Constant removal rates and the power-law cleaning tail

I take irregular alumina grains left on copper after polishing and clean them under steady chemistry and shear. Detached grains are swept away and do not return. R(t) is the number of grains still attached at time t divided by the number at t = 0. Removal rates r are distributed over the initial grains by the gamma density

p(r) = r^(k−1) exp(−r/s) / (Γ(k) s^k),

where k is a pure number and s is a rate.

Where the assumption enters

The assumption I examine is that each grain keeps its rate r for as long as it stays attached. It enters when I write the survival probability of a grain as exp(−rt), with the same r from 0 to t. Averaging over p(r) then gives

R₀(t) = ∫₀^∞ p(r) exp(−rt) dr = (1 + st)^(−k).

The apparent removal rate, defined as λ = −d ln R/dt, is

λ₀(t) = ks/(1 + st).

This is the mean rate of the survivors. It falls because fast grains leave first and slow grains stay slow.

Dropping it

An irregular grain can rest on a face, an edge or a corner. In my model, an attached grain shifts to a new contact with probability ν per unit time, and each shift draws a new rate from p(r), independent of the old one. With n(r,t) the density of attached grains, normalised to the initial number,

∂n/∂t = −(r + ν) n + ν p(r) R(t), with n(r,0) = p(r).

I solve for n at fixed r and integrate over r:

R(t) = e^(−νt) R₀(t) + ν ∫₀ᵗ e^(−νu) R₀(u) R(t−u) du.

To first order in ν, I replace R by R₀ inside the integral and expand the exponentials:

R(t) = R₀(t) + ν [ ∫₀ᵗ R₀(u) R₀(t−u) du − t R₀(t) ].

The product under the integral follows from

(1 + su)(1 + s(t−u)) = 1 + st + s²u(t−u).

For 0 < u < t this exceeds 1 + st, so R₀(u)R₀(t−u) < R₀(t) and the bracket is negative. Exchange speeds up cleaning, because it gives slow survivors a chance of a faster rate.

With u = xt, the relative correction is

δ = (R − R₀)/R₀ = −νt (1 − g),
g = ∫₀¹ [1 + s²t²x(1−x)/(1 + st)]^(−k) dx.

Two limits show how it grows. For st → 0, expanding the integrand gives δ → −kνs²t³/6. The correction starts as the cube of time because the survivors must first become slower than the initial population. For st → ∞ the integrand tends to zero at each x between 0 and 1 and never exceeds 1, so g → 0 and δ/(νt) → −1.

Size for the alumina grains

I use a model with assumed k = 0.5, assumed s = 0.1 s⁻¹ and assumed ν = 0.005 s⁻¹, and a cleaning time of 60 s. Then st = 6.0 and νt = 0.30. For k = 1/2 the integral closes:

g = [2√(1 + st)/(st)] arcsin[st/(2 + st)].

Here g = 0.748. The constant-rate result is R₀ = 0.378, and the first correction is δ = −7.56 %, which lowers the residual fraction to 0.349.

Since ln R = ln R₀ + δ to first order, the apparent rate gains −dδ/dt. For k = 1/2 this is

Δλ = ν { 1 − arcsin[st/(2 + st)]/√(1 + st) − 2/(2 + st) }.

At the same time λ₀ = 0.00714 s⁻¹ and Δλ = 0.00215 s⁻¹, a relative change of 30.1 %. The apparent rate is therefore shifted by a larger fraction than the residual count. For st → ∞ the brace tends to 1 while λ₀ tends to k/t, so Δλ/λ₀ approaches νt/k = 2νt, twice the magnitude of δ.

The apparent rate departs from its constant-rate value earlier than the residual count does, and the gap between the two relative changes widens up to the cleaning time of 60 s. The curves give Δλ/λ₀ and −δ to first order in ν as functions of time, with k = 0.5, s = 0.1 s⁻¹ and ν = 0.005 s⁻¹ held fixed.

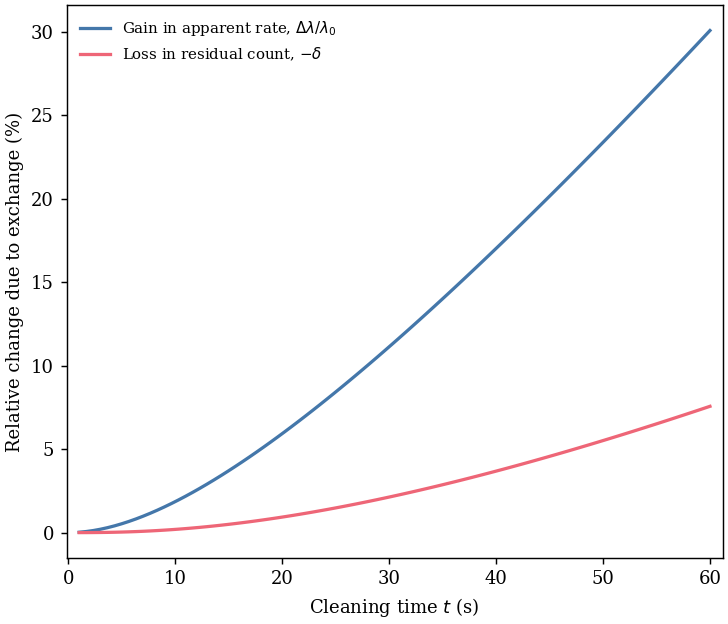

Check beyond first order

I also solve the balance for n without expanding in ν. In polynomials orthonormal under p(r), numbered from m = 0, multiplication by r/s becomes a tridiagonal matrix J. Its diagonal elements are 2m + k, and the elements linking m−1 to m are √(m(m+k−1)). Exchange leaves the constant polynomial alone and damps all others at rate ν. With Q the diagonal matrix that has 0 in the first place and 1 elsewhere,

R(t) = [exp(−stJ − νtQ)]₀₀.

A truncated basis that reproduces R₀ at ν = 0 gives R = 0.351 and λ = 0.00921 s⁻¹. The first-order values are 0.349 and 0.00929 s⁻¹.

These sizes belong to the assumed k, s and ν. Within this model, a fit of λ₀ alone to the late tail would assign to the rate distribution a part of the removal that comes from grains changing contact.